# Built-in-field enhancement for an ionised metal donor

A mobile donor ion in a semiconductor diffuses down its own concentration gradient. The electrons and holes rearrange around that gradient and set up an electric field, and the field moves the ion as well. For a singly charged donor of concentration $C$ in a crystal with uniform acceptor concentration $N_A$ and intrinsic carrier concentration $n_i$, this guide derives

$$D_\text{eff}=D\left[1+\frac{C}{\sqrt{(C-N_A)^2+4n_i^2}}\right].$$

At each **Pause**, write down your prediction before you read on.

## Premises and conventions

The problem is one-dimensional, with position $x$. A prime means $\partial/\partial x$ at fixed time. The elementary charge is $q>0$, the electric potential is $\phi$, and the field is $E=-\phi'$. The reduced potential is $\psi=q\phi/k_BT$.

1. The temperature $T$ is uniform, and so is $n_i$.
2. Every donor is a mobile ion of charge $+q$. The donors are dilute and behave ideally, and their diffusion coefficient without a field is $D$.
3. Every acceptor is an immobile ion of charge $-q$, and $N_A$ does not depend on $x$.
4. Donors and acceptors form no pairs, and donors are neither created nor lost.
5. Electrons and holes are non-degenerate. They share one Fermi level that is uniform in $x$, which is the limit of carriers so mobile that they stay in equilibrium while the ions move.
6. The crystal is quasi-neutral: the charge density is set to zero when the carrier concentrations are calculated. Step 6 tests this premise.

## Step 1: The flux of the ions

The electrochemical potential of an ideal dilute ion of charge $+q$ is

$$\eta=\eta_0+k_BT\ln\frac{C}{C_\text{ref}}+q\phi ,$$

with constant $\eta_0$ and constant reference concentration $C_\text{ref}$. A force $-\eta'$ acts on each ion. By the Einstein relation, the drift velocity per unit force is $D/k_BT$. The flux is concentration times velocity:

$$J=-\frac{DC}{k_BT}\,\eta'=-\frac{DC}{k_BT}\left(k_BT\,\frac{C'}{C}+q\phi'\right)=-D\left(C'+C\psi'\right).$$

The first term is diffusion and the second is drift. Without a field, $\psi'=0$ and Fick's law $J=-DC'$ remains.

**Pause.** Suppose $C$ falls towards larger $x$. Does the built-in field push the positive ions towards larger $x$ or hold them back?

Neutrality requires more electrons where there are more donor ions. Electrons in equilibrium are more numerous where the electric potential is higher. The potential is therefore higher on the donor-rich side, and the field points towards larger $x$. It pushes the ions the way they already diffuse. The next two steps turn this argument into a formula.

## Step 2: The potential that neutrality demands

Put the zero of $\phi$ where the electron concentration $n$ equals $n_i$. With a uniform Fermi level and non-degenerate carriers, the concentrations of electrons and holes are

$$n=n_i e^{\psi},\qquad p=n_i e^{-\psi}.$$

Their product is $np=n_i^2$ at every $x$. The signs follow from the charges: a higher potential lowers the energy of an electron and raises that of a hole.

Quasi-neutrality sets the sum of all charges to zero:

$$p-n+C-N_A=0 .$$

Write $u=C-N_A$ for the net ionised doping. Then $n-p=u$, or

$$2n_i\sinh\psi=u .$$

The hyperbolic sine increases steadily from $-\infty$ to $+\infty$, so each value of $u$ belongs to one value of $\psi$:

$$\psi=\operatorname{arsinh}\frac{u}{2n_i}.$$

The potential at a point is thus fixed by the donor concentration at that same point.

## Step 3: From the potential to its gradient

**Pause.** A small rise $dC$ in donor concentration must be compensated by carriers. Which concentration decides how large a change $d\psi$ is needed: $n$, $p$, $n-p$ or $n+p$?

Differentiate the neutrality condition with respect to $x$:

$$2n_i\cosh\psi\;\psi'=u'=C'-N_A'=C'.$$

The last equality uses the uniformity of $N_A$. The factor on the left is

$$2n_i\cosh\psi=n_ie^{\psi}+n_ie^{-\psi}=n+p .$$

The answer is $n+p$. A rise in potential draws in electrons and drives out holes, and both changes add negative charge. Call this sum $s$. From $\cosh^2\psi=1+\sinh^2\psi$ and $\cosh\psi>0$,

$$s=n+p=\sqrt{4n_i^2+4n_i^2\sinh^2\psi}=\sqrt{(C-N_A)^2+4n_i^2}.$$

The gradient of the reduced potential and the built-in field are therefore

$$\psi'=\frac{C'}{s},\qquad E=-\frac{k_BT}{q}\,\frac{C'}{s}.$$

If $C'<0$, then $E>0$. This confirms the first prediction.

## Step 4: The effective diffusion coefficient

Insert $\psi'$ into the flux of Step 1:

$$J=-D\left(C'+C\,\frac{C'}{s}\right)=-D\left(1+\frac{C}{s}\right)C' .$$

The drift term is proportional to $C'$, just as the diffusion term is. The flux keeps the form of Fick's law, $J=-D_\text{eff}C'$, with

$$\boxed{\,D_\text{eff}=D\left[1+\frac{C}{\sqrt{(C-N_A)^2+4n_i^2}}\right]\,}$$

Since donors are neither created nor lost, $\partial C/\partial t=-J'$, and the profile obeys

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D_\text{eff}\,\frac{\partial C}{\partial x}\right).$$

The coefficient must stay inside the outer derivative, because it depends on $x$ through $C$.

**A second route.** Adding $n-p=u$ and $n+p=s$ gives $n=(u+s)/2$. Because $ds/du=u/s$,

$$\frac{dn}{du}=\frac12\left(1+\frac{u}{s}\right)=\frac{n}{s},\qquad\text{so}\qquad \frac{d\ln n}{dC}=\frac1s .$$

Since $\psi=\ln(n/n_i)$, this is the same gradient as in Step 3.

## Step 5: How large can the enhancement be?

Begin without acceptors. For $N_A=0$ the drift part is $C/\sqrt{C^2+4n_i^2}$, which is less than 1. The factor $D_\text{eff}/D$ then lies between 1 and 2. It tends to 1 for $C\ll n_i$ and to 2 for $C\gg n_i$.

**Pause.** Now add acceptors. Does the factor stay below 2?

It exceeds 2 when $C>s$. Both sides are positive, so they may be squared:

$$C^2>(C-N_A)^2+4n_i^2\quad\Longleftrightarrow\quad C>\frac{N_A}{2}+\frac{2n_i^2}{N_A}.$$

For every $N_A>0$ there are donor concentrations that satisfy this. The acceptors compensate donor charge, so $C$ can be large while the number of carriers $s=n+p$ is small. With few carriers, a given $C'$ needs a steep potential.

**Pause.** The carrier sum $s$ is smallest at exact compensation, $C=N_A$. Is the enhancement largest there too?

Differentiate the drift part, using $ds/dC=u/s$ and $C=u+N_A$:

$$\frac{d}{dC}\left(\frac{C}{s}\right)=\frac{s^2-Cu}{s^3}=\frac{4n_i^2-N_Au}{s^3}.$$

At $u=0$ this slope is still positive. It changes from positive to negative at $u=4n_i^2/N_A$, so the maximum lies above compensation, at

$$C^\ast=N_A+\frac{4n_i^2}{N_A}=\frac{N_A^2+4n_i^2}{N_A}.$$

There the carrier sum is

$$s^\ast=\sqrt{\frac{16n_i^4}{N_A^2}+4n_i^2}=\frac{2n_i}{N_A}\sqrt{N_A^2+4n_i^2},$$

and division gives the peak factor

$$\left(\frac{D_\text{eff}}{D}\right)_\text{max}=1+\frac{C^\ast}{s^\ast}=1+\sqrt{1+\left(\frac{N_A}{2n_i}\right)^2}.$$

The concentration at which the factor passes 2 is $C^\ast/2$. For $C\to\infty$ the factor returns to 2 from above.

**Pause.** What changes if the uniform background consists of immobile donors of concentration $N_D$ instead of acceptors?

The background charge changes sign, so $N_A$ is replaced by $-N_D$. Then $s=\sqrt{(C+N_D)^2+4n_i^2}>C$, and the factor stays below 2.

## Step 6: Is quasi-neutrality consistent?

A field that varies in space requires some charge. Poisson's equation, with permittivity $\varepsilon$, reads in reduced form

$$K\psi''=2n_i\sinh\psi-u,\qquad K=\frac{\varepsilon k_BT}{q^2}.$$

Quasi-neutrality drops the left side. To find the first correction, insert the neutral solution $\psi_0$ there. Since $d(2n_i\sinh\psi)/d\psi=s$, the potential shifts to first order by

$$\delta\psi=\frac{K\psi_0''}{s}.$$

Take a profile that is linear in $x$ around the point considered, so that $C'$ is constant. Then $\psi_0'=C'/s$ gives $\psi_0''=-C'^2u/s^3$, and

$$\delta\psi=-KC'^2\,\frac{u}{s^4},\qquad \frac{\delta\psi'}{\psi_0'}=-KC'^2\,\frac{s^2-4u^2}{s^5}.$$

Because $0\le u^2\le s^2$, the bracket $s^2-4u^2$ lies between $-3s^2$ and $s^2$. With the Debye length $\lambda=\sqrt{K/s}$,

$$\left|\frac{\delta\psi'}{\psi_0'}\right|\le 3\left(\frac{\lambda\,|C'|}{s}\right)^2 .$$

For such a linear profile, the first correction to the field is small when the donor concentration changes by much less than $s$ over one Debye length.

## Illustration: Li⁺ in p-type germanium

Consider a model of p-type germanium at $T=$ 573 K, in which all lithium is present as mobile Li⁺. The conditions are:

- acceptor concentration $N_A=$ 4 × 10¹⁷ cm⁻³
- local lithium concentration $C=$ 3 × 10¹⁷ cm⁻³
- linear fall of $C$ towards larger $x$, with $|C'|=$ 10²⁰ cm⁻⁴

The intrinsic concentration at this temperature is an assumed parameter, $n_i=$ 8 × 10¹⁶ cm⁻³. The static dielectric constant is 16.2, a compiled value for 300 K (Ioffe Institute). Its use at the higher temperature is an assumption of the model.

**Pause.** The crystal is still p-type at this point, since $C<N_A$. Is the factor above or below 2? Compare $C$ with $C^\ast/2$.

The threshold is $C^\ast/2=$ 2.32 × 10¹⁷ cm⁻³. The lithium concentration is higher, so the factor exceeds 2.

The carrier sum is $s=$ 1.89 × 10¹⁷ cm⁻³, made up of $n=$ 4.43 × 10¹⁶ cm⁻³ and $p=$ 1.44 × 10¹⁷ cm⁻³. The drift part is $C/s=$ 1.59, and therefore

$D_\text{eff}/D=$ **2.59**.

The table compares this point with the same lithium concentration in acceptor-free material and with the peak of Step 5.

| Case | $C$ (cm⁻³) | $s$ (cm⁻³) | $D_\text{eff}/D$ |
|---|---|---|---|
| No acceptors | 3 × 10¹⁷ | 3.40 × 10¹⁷ | 1.88 |
| With acceptors | 3 × 10¹⁷ | 1.89 × 10¹⁷ | 2.59 |
| With acceptors, peak | 4.64 × 10¹⁷ | 1.72 × 10¹⁷ | 3.69 |

At the chosen point the built-in field is $E=$ 26.2 V/cm, directed towards larger $x$. The Debye length is 15.3 nm, and the bound of Step 6 limits the first correction to the field to a fraction 2.0 × 10⁻⁶ of its value. Quasi-neutrality is consistent here to that order. In this model, the acceptors raise the enhancement factor at fixed lithium concentration from 1.88 to 2.59.

The plot below shows $D_\text{eff}/D$ against the lithium concentration $C$ for $N_A=$ 4 × 10¹⁷ cm⁻³ and for acceptor-free material, both with $n_i=$ 8 × 10¹⁶ cm⁻³. Without acceptors the factor rises from near 1 towards 2 and stays below it. With acceptors it passes 2 while the crystal is still p-type, peaks slightly above compensation and then falls back towards 2.

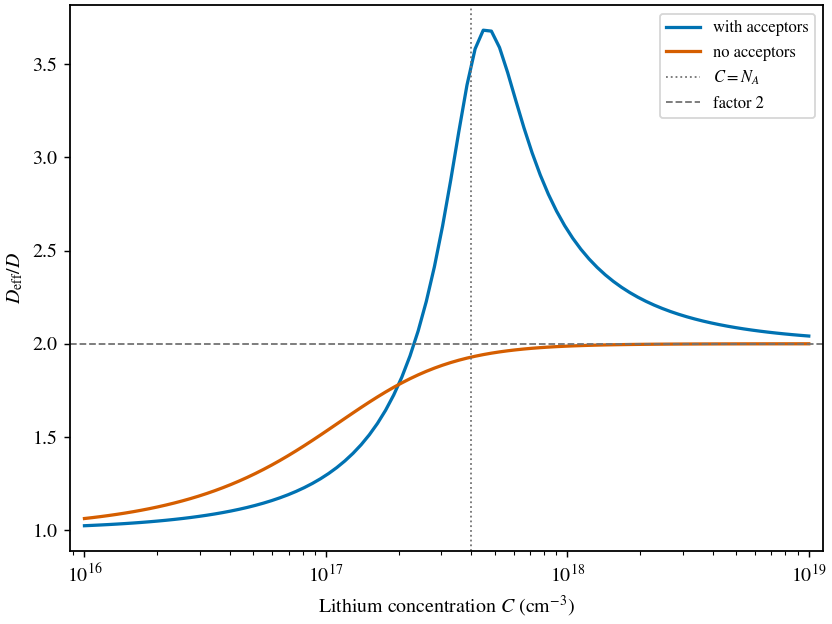

